# An electron in a narrowing well

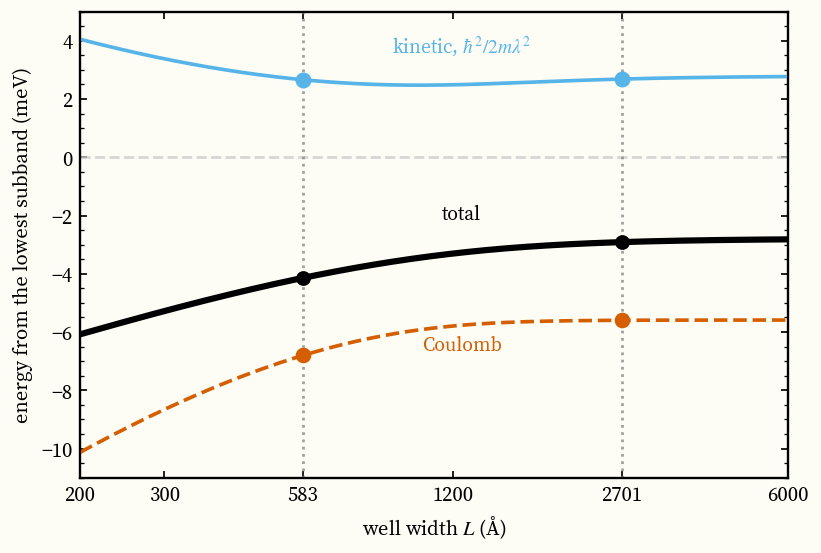

We'll follow one electron, held by a positive donor ion in the middle of a semiconductor layer. The layer is a well with hard walls, and we'll make it narrower. So start at the right edge and walk left with me.

The model gives the electron a wave $\cos(\pi z/L)\,e^{-r/\lambda}$. The cosine comes from the walls, with $z$ measured across the well of width $L$. The exponential comes from the ion, at distance $r$. At each width, the length $\lambda$ is chosen to make the energy lowest.

Out here the walls are far away, and the electron lives as in a hydrogen atom: the Coulomb energy is twice the kinetic energy in size, with opposite sign.

Now bring the walls in, and watch the blue curve. It goes down. Blue is $\hbar^2/2m\lambda^2$, where $m$ is the electron's effective mass, so $\lambda$ is growing while the well shrinks. The walls already hold back the electron's far tails, so a longer exponential loses less attraction than it would in open space.

Past the bottom of the dip, blue climbs again. Stop at the dotted line at 583 Å and compare it with the one at 2701 Å. The blue dots are almost level, near 2.7 meV. For this electron $\hbar^2/2m$ is $9.07\times10^4$ meV Å², so

$$\lambda \approx \sqrt{\frac{9.07\times10^4}{2.7}} \approx 183\ \text{Å}$$

at both stops. Now measure the step between the two orange dots, then the step between the two black ones. They match. The electron is bound more tightly, and practically all of the gain is Coulomb energy. With the same $\lambda$, the cosine has gathered its charge closer to the ion.

Keep walking to 200 Å. Now blue rises in earnest, to about 4 meV, and $\lambda$ shrinks to about 150 Å. The electron has little room left across the well, so it also draws in along the layer. That costs kinetic energy, but orange falls by more than blue rises, and black keeps sinking.

So has squeezing lowered our electron's energy? Look at the grey line at zero. It marks the lowest energy of an electron in the same well without the ion, and that level itself moves. Above the floor of the well it lies at 0.1 meV for 2701 Å, and at 2.6 meV for 583 Å. Add these to the black dots:

- at 2701 Å: $-2.9 + 0.1 = -2.8$ meV
- at 583 Å: $-4.1 + 2.6 = -1.5$ meV

Measured from the floor, our electron has gone *up*. It is harder to pull off the ion because the free electron has gone up further still.

Run time: a run of the calculation behind this needed 0.13 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
